RESPONSE OF AN ARGON LEAK: THE MOLECULAR CONDUCTANCE OF A THIN APERTURE

QUESTION

Argon at 0.5 Pa and 300 K leaks from a sputter chamber into a mass-spectrometer housing. The path is a round pinhole of diameter 0.2 mm in a thin wall. The housing is pumped at an assumed speed of 0.05 m³/s.

Now one condition is changed: chamber pressure, hole size, number of holes, gas, temperature or pumping. Which way do the conductance, the leak and the housing pressure move, and by what factor?

Each change starts again from the state above. First comes a prediction by reasoning, then the calculation.

PREMISES AND CONVENTIONS

– p₁ is the pressure in the chamber, p₂ that in the housing. Both refer to the leaking gas alone. It is ideal: p = nkT, with n the number density and k the Boltzmann constant.
– The hole has area A = πd²/4 and zero length.
– The flow is free-molecular: the mean free path λ is much longer than d, and molecules pass the hole without meeting each other.
– On each side the gas is at rest, uniform and Maxwellian. Both sides have the same temperature T, except in change 6.
– The chamber is held at p₁. The pinhole is the one source of this gas in the housing.
– Ṅ is the net number of molecules per time from chamber to housing. The throughput is Q = kTṄ, and the conductance C is defined by Q = C(p₁ − p₂).
– The pump removes the throughput Sp₂ and returns nothing.

THE RESULT

Let x point along the hole's normal, out of the gas. The velocity component v along x has the distribution

g(v) = √(m/(2πkT)) exp(−mv²/(2kT)).

Molecules with component v > 0 that cross A during dt come from a slanted cylinder of volume A v dt. The one-way rate is therefore

J = nA ∫₀^∞ v g(v) dv = nA √(kT/(2πm)).

The mean speed of a Maxwellian gas is v̄ = √(8kT/(πm)), so √(kT/(2πm)) = v̄/4 and J = nAv̄/4. With n = p/(kT),

J = pA/√(2πmkT).

The two one-way streams do not disturb each other. Their difference is Ṅ = (p₁ − p₂)A/√(2πmkT). Multiplication by kT gives

Q = C(p₁ − p₂), C = A√(kT/(2πm)) = Av̄/4.

C contains no pressure. It scales as d², as √T and as 1/√m.

THE STARTING STATE

In the steady state the leak equals what the pump removes: C(p₁ − p₂) = Sp₂. Hence

p₂ = p₁C/(C + S), Q = p₁CS/(C + S).

For argon, m = 39.95 amu:

v̄ = 399 m/s
C = 3.13 cm³/s
p₂ = 3.13 × 10⁻⁵ Pa
Q = 1.57 Pa cm³/s
Ṅ = 3.78 × 10¹⁴ s⁻¹

Q lies below Cp₁ by the fraction C/(C + S) = 6.26 × 10⁻⁵. The predictions below therefore use the short forms Q ≈ Cp₁ and p₂ ≈ Cp₁/S. The calculations use the full forms.

Check of the flow regime: for hard spheres of diameter σ, λ = kT/(√2 πσ²p). With an assumed σ of 0.36 nm, λ = 14.4 mm in the chamber and λ/d = 71.9. Two of the changes below lower this ratio: the higher pressure to 36.0, the wider hole to 48.0. The same σ is assumed for nitrogen in changes 4 and 9.

CHANGE 1. CHAMBER PRESSURE RAISED TO 1.0 Pa

Held fixed: d, T, gas, S.

Prediction. Twice as many molecules stand before the hole. Their speeds are the same, and each one passes independently of the others. The leak doubles. The conductance is leak per pressure difference, so it stays. The housing pressure doubles with the leak.

Calculation. Q = p₁CS/(C + S) is linear in p₁, since neither C nor S depends on pressure:

C = 3.13 cm³/s, as before
Q = 3.13 Pa cm³/s, a factor 2
p₂ = 6.26 × 10⁻⁵ Pa, a factor 2

The ratio p₂/p₁ has not moved. In this model the housing reading follows the chamber pressure in strict proportion.

CHANGE 2. HOLE WIDENED TO 0.3 mm

Held fixed: p₁, T, gas, S.

Prediction. The rate per area is set by the gas, not by the hole. The leak follows the area, thus d². A diameter ratio of 3/2 gives a factor 9/4 in C, and nearly that in Q and p₂. "Nearly", because the higher p₂ sends more molecules back.

Calculation. With C′ for the wide hole:

C′ = 7.05 cm³/s, a factor 2.25
Q = 3.52 Pa cm³/s
p₂ = 7.05 × 10⁻⁵ Pa

The size of the shortfall follows from the full form. The ratio of new to old p₂ is (C′/C)(C + S)/(C′ + S). It lies below C′/C by the fraction (C′ − C)/(C′ + S) = 7.8 × 10⁻⁵.

CHANGE 3. ONE HOLE REPLACED BY FOUR HOLES OF 0.1 mm

Held fixed: p₁, T, gas, S.

Prediction. Half the diameter gives a quarter of the area, and four quarters restore the whole. Molecules cross independently, so it does not matter how the area is divided. No effect on C, Q or p₂.

Calculation. The four conductances lie in parallel between the same two pressures and add:

4 · π(d/2)²/4 · v̄/4 = πd²/4 · v̄/4.

The sum is 3.13 cm³/s, the value of the single hole. The total rim length has doubled, from πd to 4π(d/2) = 2πd, and this leaves no trace in the result.

CHANGE 4. ARGON REPLACED BY NITROGEN

Held fixed: p₁, T, d. The mass falls from 39.95 to 28.01 amu.

Prediction. At equal p₁ and T the density n₁ is equal. Lighter molecules are faster by √(m_Ar/m_N₂), and they reach the hole more often by that factor. C, Q and Ṅ rise. The mass flow mṄ scales as m/√m = √m, so it falls. The leak thus grows when molecules are counted and shrinks when it is weighed.

For p₂ the answer depends on the pump.

(a) S stays the same: p₂ rises with C.

(b) The pump inlet is itself a free-molecular aperture of area A_p that captures a fraction a of the arriving molecules, the same for both gases. Then S = aA_p v̄/4 rises by the same factor as C, and p₂ stays.

Calculation.

C = 3.74 cm³/s, a factor 1.19
Ṅ = 4.51 × 10¹⁴ s⁻¹, a factor 1.19 in case (a)
mṄ = 2.10 × 10⁻¹¹ kg/s, against 2.51 × 10⁻¹¹ kg/s for argon
p₂ = 3.74 × 10⁻⁵ Pa in case (a)
p₂ = 3.13 × 10⁻⁵ Pa in case (b), the argon value

Case (b) in symbols: p₂/p₁ = A/(A + aA_p). The speed v̄ has cancelled, and with it both m and T. The starting value of S corresponds to aA_p = 4S/v̄ = 5.02 cm².

CHANGE 5. BOTH VESSELS HEATED TO 400 K

Held fixed: d, gas, S. The temperature is still uniform. What the chamber holds constant has to be stated, since the sign of one answer turns on it.

(a) Chamber pressure p₁ fixed

Prediction. The molecules are faster by √T, but at fixed pressure their density falls as 1/T. The number rate goes as √T/T = 1/√T: fewer molecules leak. Each carries kT into the throughput, so Q goes as √T: the throughput rises. With S fixed, p₂ = Q/S rises too.

Calculation.

C = 3.62 cm³/s, a factor 1.15
Ṅ = 3.27 × 10¹⁴ s⁻¹, a factor 0.866
Q = 1.81 Pa cm³/s, a factor 1.15
p₂ = 3.62 × 10⁻⁵ Pa, a factor 1.15

(b) Chamber density n₁ fixed

Prediction. The same number of molecules per volume stands before the hole, now faster. Ṅ rises as √T. The throughput gains a further factor T and goes as T^(3/2), and so does p₂.

Calculation. The chamber pressure is now 0.667 Pa.

Ṅ = 4.36 × 10¹⁴ s⁻¹, a factor 1.15
Q = 2.41 Pa cm³/s, a factor 1.54
p₂ = 4.82 × 10⁻⁵ Pa, a factor 1.54

C is the same in (a) and (b). The opposite signs in Ṅ come from the density in front of the hole.

CHANGE 6. THE CHAMBER ALONE HEATED TO 400 K

Held fixed: p₁, d, gas, S, and the housing at T₂ = 300 K. The chamber gas has T₁ = 400 K. Molecules that enter the housing take on T₂ at its walls.

Prediction. The form C(p₁ − p₂) rests on a uniform temperature, so the reasoning returns to the one-way rates. At fixed p₁ the hot gas sends fewer molecules, by √(T₂/T₁). In the housing they are cooled to the old T₂ and exert the old pressure per molecule. So p₂ falls by √(T₂/T₁). This is the opposite sign to change 5(a), where the housing gas was hot as well.

Calculation. The balance of molecule numbers is

p₁A/√(2πmkT₁) − p₂A/√(2πmkT₂) = Sp₂/(kT₂).

Multiply by kT₂ and write C₂ = A√(kT₂/(2πm)):

C₂(p₁√(T₂/T₁) − p₂) = Sp₂,
p₂ = √(T₂/T₁) · p₁C₂/(C₂ + S).

C₂ equals the starting conductance, so the factor √(T₂/T₁) is the whole change:

p₂ = 2.71 × 10⁻⁵ Pa, a factor 0.866
Ṅ = 3.27 × 10¹⁴ s⁻¹, a factor 0.866

For S = 0 the flow stops at p₂ = p₁√(T₂/T₁) = 0.433 Pa, not at p₂ = p₁. Equal pressures would drive a net flow from the cold side to the hot one.

CHANGE 7. PUMPING SPEED HALVED TO 0.025 m³/s

Held fixed: p₁, d, T, gas.

Prediction. The leak is set by p₁ and the hole, since the back stream from the housing is a small part of it. The pump must remove nearly the same throughput at half the speed, so p₂ nearly doubles. The leak falls slightly, because the back stream has grown.

Calculation.

p₂ = 6.26 × 10⁻⁵ Pa, a factor 2.00
Q = 1.57 Pa cm³/s

The small fall of Q follows from Q = p₁CS/(C + S). Replacing S by S/2 multiplies Q by (C + S)/(2C + S). The loss is the fraction C/(2C + S) = 6.3 × 10⁻⁵.

CHANGE 8. VALVE TO THE PUMP CLOSED

Held fixed: p₁, d, T, gas. The housing has an assumed volume V of 2000 cm³, and its walls neither take up nor release argon.

Prediction. Argon collects and p₂ rises. At first it rises at the rate Q/V. Later the back stream grows, the rise slows, and p₂ tends to p₁. Since C does not depend on pressure, the driving difference p₁ − p₂ decays as a single exponential.

Calculation. At uniform, constant T,

V dp₂/dt = C(p₁ − p₂),
p₂(t) = p₁ − (p₁ − p₂₀) exp(−t/τ), τ = V/C,

where p₂₀ is the steady value before the valve closes.

first rise: 7.83 × 10⁻⁴ Pa/s
τ = 639 s
time to p₂ = p₁/2: τ ln[2(p₁ − p₂₀)/p₁] = τ ln[2S/(C + S)] = 443 s

Neither τ nor the half-way time contains p₁. With the chamber pressure of change 1 the first rise doubles, while both times stay as they are. The hole of change 2 shortens τ by the area factor, to 284 s.

The rise of p₂ after the valve closes is plotted for argon at 300 K and a housing volume of 2000 cm³, for the starting state, the higher chamber pressure and the wider hole. The two curves for the 0.2 mm hole tend to different pressures, yet both are half-way there at the marked time. The wider hole leaves the final pressure of the starting state unchanged and brings p₂ towards it sooner.

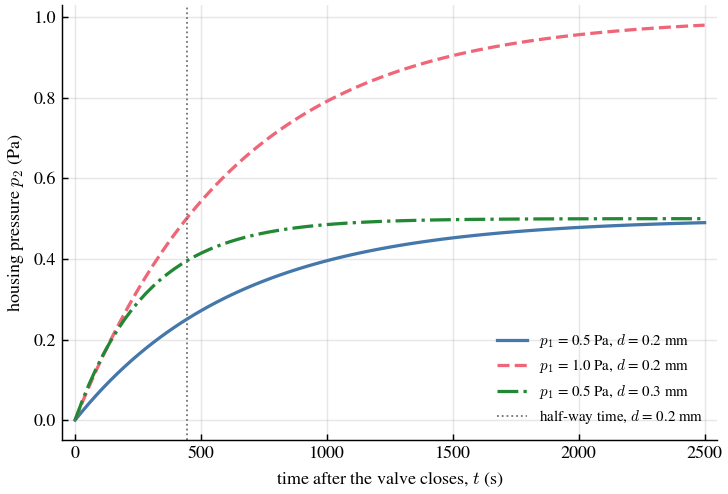

CHANGE 9. A COMPENSATED CHANGE

The chamber is filled with nitrogen, both vessels are at 400 K, and p₁ and S are the starting ones. Which hole gives the starting p₂?

Prediction. Lighter and hotter both raise C, so the hole must shrink. The speed enters C once and the diameter twice. The diameter therefore answers with the square root of the speed ratio, which is the fourth root of the mass and temperature ratios.

Calculation. At fixed p₁ and S, equal p₂ requires equal C. With primes for the new state,

d′²√(T′/m′) = d²√(T/m),
d′ = d (m′T/(mT′))^(1/4) = 0.170 mm.

Q and p₂ are then the starting ones. The number rate is not: Ṅ = Q/(kT′) = 2.84 × 10¹⁴ s⁻¹, a factor T/T′ = 0.750.

SUMMARY OF THE STEADY CHANGES

Factors relative to the starting state, in the order C; Ṅ; p₂:

1. Pressure doubled: 1; 2; 2
2. Hole widened: 2.25; 2.25; 2.25
3. Four half-size holes: 1; 1; 1
4. Nitrogen, S fixed: 1.19; 1.19; 1.19
5a. All hot, p₁ fixed: 1.15; 0.866; 1.15
5b. All hot, n₁ fixed: 1.15; 1.15; 1.54
6. Chamber hot, p₁ fixed: no single C; 0.866; 0.866
7. Pump halved: 1; 1.00; 2.00
9. Compensated hole: 1; 0.750; 1